## Carter–Vishnyakov stabilisation by mass redistribution

An ion that removes no atom can still change a surface, because it pushes atoms sideways. On a rippled surface this push depends on the local slope, and the resulting transport makes ripples decay or grow.

### Conventions and result

The mean surface is the plane $z=0$, the solid lies below the height $h(x,y,t)$, and its atomic density $N$ is constant. The beam makes the angle $\theta$ with the $z$ axis, $0\le\theta<\pi/2$, and travels along

$$\mathbf e=(\sin\theta,\,0,\,-\cos\theta),$$

so that $x$ is the direction of the projected beam. The flux $J$ counts ions per unit time and per unit area perpendicular to the beam.

Each ion displaces many atoms. The vector sum of their displacements, before the solid relaxes, is $d\,\mathbf e$, where $d$ is a length independent of the local angle of incidence. Relaxation at constant density cancels the component along the local surface normal and leaves the tangential component. Sputtering and the volume of the implanted ions are left out, so the result is the redistribution part of the surface evolution.

For small slopes the result is

$$\frac{\partial h}{\partial t}=C_x\frac{\partial^2h}{\partial x^2}+C_y\frac{\partial^2h}{\partial y^2},\qquad C_x=\frac{Jd}{N}\cos2\theta,\qquad C_y=\frac{Jd}{N}\cos^2\theta .$$

The coefficients multiply second derivatives of the height, and a positive coefficient means smoothing. Parallel ripples are those whose wave vector lies along $x$; their crests run along $y$. Redistribution smooths them for $\theta<\pi/4$ and amplifies them for $\theta>\pi/4$. Ripples with wave vector along $y$ are smoothed at every $\theta<\pi/2$.

### Geometry of one impact

Write $p=\partial h/\partial x$, $s=\partial h/\partial y$ and $g=1+p^2+s^2$. The outward unit normal is $\mathbf n=(-p,-s,1)/\sqrt g$, hence

$$-\mathbf e\cdot\mathbf n=\frac{c}{\sqrt g},\qquad c=\cos\theta+p\sin\theta .$$

A surface element above the horizontal area $dA$ has the true area $\sqrt g\,dA$. It receives $J(-\mathbf e\cdot\mathbf n)\sqrt g\,dA=Jc\,dA$ ions per unit time, provided that $c>0$ everywhere and no part of the surface shadows another. Slopes with $p>0$ face the beam and receive more ions.

The displacement left after relaxation is $d\,\mathbf e_t$, with

$$\mathbf e_t=\mathbf e-(\mathbf e\cdot\mathbf n)\mathbf n=\left(\sin\theta-\frac{pc}{g},\;-\frac{sc}{g},\;-\cos\theta+\frac cg\right).$$

Both derivations start from these two facts. The first uses the horizontal components of $\mathbf e_t$ to first order in the slopes. The second uses the vertical component to second order.

### First derivation: surface current and continuity

Let $\mathbf j$ be the horizontal atomic current, in atoms per unit time and per unit length of a line drawn in the $xy$ plane. Consider a vertical plane $x=x_0$. An atom displaced by $u_x>0$ crosses it if the atom started within the distance $u_x$ in front of it. If displacements are short compared with the ripple wavelength, the impact rate is uniform over that distance. Summing over all displaced atoms, with crossings in the reverse direction counted as negative, gives the current as impact rate per horizontal area times summed displacement per impact:

$$j_x=Jc\,d\,(\mathbf e_t)_x,\qquad j_y=Jc\,d\,(\mathbf e_t)_y .$$

To first order in $p$ and $s$, $g=1$ and

$$j_x=Jd(\cos\theta+p\sin\theta)(\sin\theta-p\cos\theta)
=Jd\left[\sin\theta\cos\theta+p(\sin^2\theta-\cos^2\theta)\right],$$

$$j_y=-Jd\,s\cos^2\theta .$$

With $\sin^2\theta-\cos^2\theta=-\cos2\theta$, the current along $x$ is

$$j_x=Jd\left[\sin\theta\cos\theta-\cos2\theta\,\frac{\partial h}{\partial x}\right].$$

The number of atoms per horizontal area is $Nh$ plus a constant. Since no atom is lost,

$$N\frac{\partial h}{\partial t}=-\frac{\partial j_x}{\partial x}-\frac{\partial j_y}{\partial y}
=Jd\left[\cos2\theta\,\frac{\partial^2h}{\partial x^2}+\cos^2\theta\,\frac{\partial^2h}{\partial y^2}\right].$$

Division by $N$ gives the stated coefficients. The constant part of $j_x$ has no divergence and leaves the shape unchanged.

The two parts of $\cos2\theta=\cos^2\theta-\sin^2\theta$ have separate origins. The part $\cos^2\theta$ comes from the tilt of the tangent plane: a slope that rises along $x$ shortens the forward displacement. The part $-\sin^2\theta$ comes from the impact rate: the same slope catches more ions, each of which pushes atoms forward and uphill. The two balance at $\theta=\pi/4$, which is 45°. A slope along $y$ leaves the impact rate unchanged to first order, so the smoothing part alone remains.

### Second derivation: balance of the summed atomic heights

This route uses neither a current nor a continuity equation. It follows the sum of the $z$ coordinates of all atoms.

Take a periodic surface with mean height zero and a flat lower boundary at $z=-H$. With $\langle\cdot\rangle$ for the average over the $xy$ plane, the sum of atomic heights per horizontal area is

$$Z=N\left\langle\int_{-H}^{h}z\,dz\right\rangle=\frac N2\left(\langle h^2\rangle-H^2\right).$$

Each impact changes the sum of the $z$ coordinates by the vertical component of the summed displacement, $d(\mathbf e_t)_z$. The depth at which the atoms move does not enter. Therefore

$$\frac{dZ}{dt}=Jd\left\langle c\left(-\cos\theta+\frac cg\right)\right\rangle .$$

To second order in the slopes, $1/g=1-p^2-s^2$, so

$$-\cos\theta+\frac cg=p\sin\theta-(p^2+s^2)\cos\theta .$$

Multiplication by $c=\cos\theta+p\sin\theta$ gives, to the same order,

$$p\sin\theta\cos\theta+p^2\sin^2\theta-(p^2+s^2)\cos^2\theta
=p\sin\theta\cos\theta-p^2\cos2\theta-s^2\cos^2\theta .$$

The average of $p$ vanishes on a periodic surface, and

$$\frac{dZ}{dt}=-Jd\left[\cos2\theta\,\langle p^2\rangle+\cos^2\theta\,\langle s^2\rangle\right].$$

The flat surface has no preferred origin in the plane. Its linearised evolution therefore carries a sinusoidal ripple into a ripple of the same wave vector:

$$h=A(t)\cos\left[q_xx+q_yy+\chi(t)\right].$$

For this ripple $\langle h^2\rangle=A^2/2$, $\langle p^2\rangle=A^2q_x^2/2$ and $\langle s^2\rangle=A^2q_y^2/2$. Corrections to the shape of order $A^2$ change $\langle h^2\rangle$, $\langle p^2\rangle$ and $\langle s^2\rangle$ at order $A^3$ or higher, and the average of $p$ remains zero. The balance at order $A^2$ is thus

$$\frac N2A\frac{dA}{dt}=-\frac{Jd}{2}A^2\left[q_x^2\cos2\theta+q_y^2\cos^2\theta\right],$$

$$\frac1A\frac{dA}{dt}=-\frac{Jd}{N}\left[q_x^2\cos2\theta+q_y^2\cos^2\theta\right].$$

The equation with coefficients $C_x$ and $C_y$ gives the amplitude rate $-(C_xq_x^2+C_yq_y^2)$. Comparison for all $q_x$ and $q_y$ yields the same two coefficients. Smoothing here means that the impacts lower the summed height of the atoms.

### Argon on a silicon model across the threshold

Let 250 eV Ar$^+$ ions strike a model of a silicon target with the flux $J=$ 10¹⁵ cm$^{-2}$ s$^{-1}$. The model has the assumed atomic density $N=$ 5 × 10²² cm$^{-3}$ and the assumed summed displacement $d=$ 5 nm per ion. Then $Jd/N=$ 1 nm² s$^{-1}$, and the coefficients are as follows.

| $\theta$ (degrees) | $C_x$ (nm² s$^{-1}$) | $C_y$ (nm² s$^{-1}$) |
|---:|---:|---:|
| 30 | 0.500 | 0.750 |
| 40 | 0.174 | 0.587 |
| 50 | −0.174 | 0.413 |
| 60 | −0.500 | 0.250 |

$C_x$ changes sign between the second and third rows, while $C_y$ stays positive.

$C_x$ is compared with $C_y$ in the figure as the angle of incidence varies, with $Jd/N$ held at 1 nm² s$^{-1}$. The two coefficients are equal at normal incidence, but $C_x$ falls faster and crosses zero at $\theta=\pi/4$, whereas $C_y$ approaches zero only towards grazing incidence.

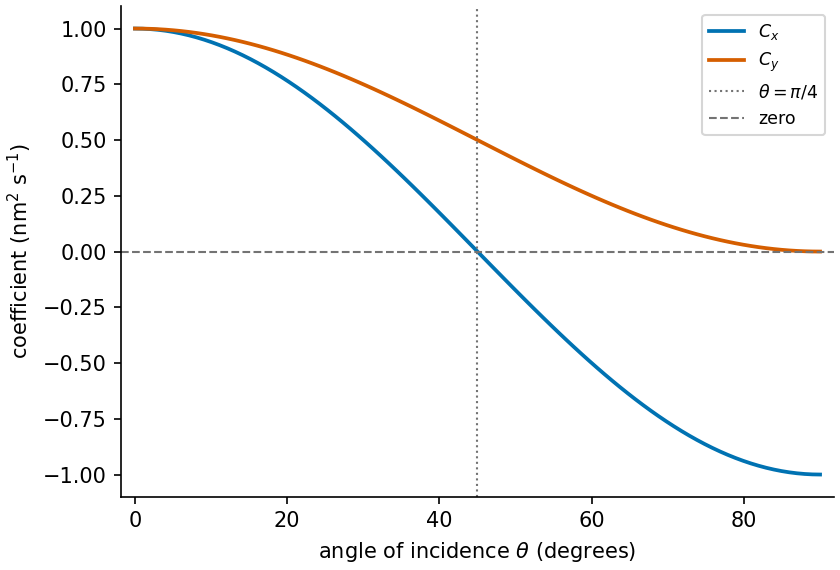

To obtain a ripple wavelength, add an isotropic smoothing term $-B\nabla^4h$ with the assumed, angle-independent value $B=$ 10 nm⁴ s$^{-1}$. The amplitude rate becomes

$$\sigma=-C_xq_x^2-C_yq_y^2-B(q_x^2+q_y^2)^2 .$$

For $\theta\le\pi/4$ every ripple decays. For $\theta>\pi/4$, a nonzero $q_y$ lowers $\sigma$ at fixed $q_x$, so the fastest growth has $q_y=0$. Setting $d\sigma/dq_x=0$ gives

$$q_*^2=\frac{-C_x}{2B},\qquad \lambda_*=2\pi\sqrt{\frac{2B}{-C_x}},\qquad \sigma_*=\frac{C_x^2}{4B}.$$

At 50° the model gives $\lambda_*=$ 67.4 nm and $\sigma_*=$ 7.54 × 10⁻⁴ s$^{-1}$. At 60° it gives $\lambda_*=$ 39.7 nm and $\sigma_*=$ 0.00625 s$^{-1}$. As $\theta$ approaches $\pi/4$ from above, $C_x$ tends to zero, so $\lambda_*$ diverges and $\sigma_*$ vanishes. For an assumed size of 2 nm of the region displaced by one ion, both wavelengths exceed ten times that size.

### What each route assumes

**Shared premises.** Both routes take small slopes, no shadowing, constant density, a constant $d$, and a displaced region small enough for the slope at the impact point to represent it. Both also take relaxation along the local normal. This last premise decides the result. If relaxation acted along $z$ instead, the horizontal displacement would stay $d\sin\theta$ on every slope. The current would be $j_x=Jd\sin\theta(\cos\theta+p\sin\theta)$ with $j_y=0$, and the coefficients would become $C_x=-(Jd/N)\sin^2\theta$ and $C_y=0$. Parallel ripples would then have no smoothing range.

The constancy of $d$ also matters. For a slope along $x$ the local angle of incidence is $\varphi=\theta-\arctan p$. If $d$ depended on $\varphi$, the first route would give

$$C_x=\frac JN\left[d(\theta)\cos2\theta+d'(\theta)\sin\theta\cos\theta\right],$$

and the sign change would leave $\pi/4$ whenever $d'(\pi/4)\ne0$.

**First route.** It assumes that the displacements can be represented by a local current, which requires each of them to be short compared with the wavelength. In return it gives the full linear equation, including the absence of a term that moves ripples sideways.

**Second route.** It assumes a periodic surface and an evolution that is linear and translation invariant at small amplitude. It needs the summed displacement per ion, without the paths of single atoms across a plane. It fixes the growth or decay of the amplitude $A$ and leaves the phase $\chi$ undetermined.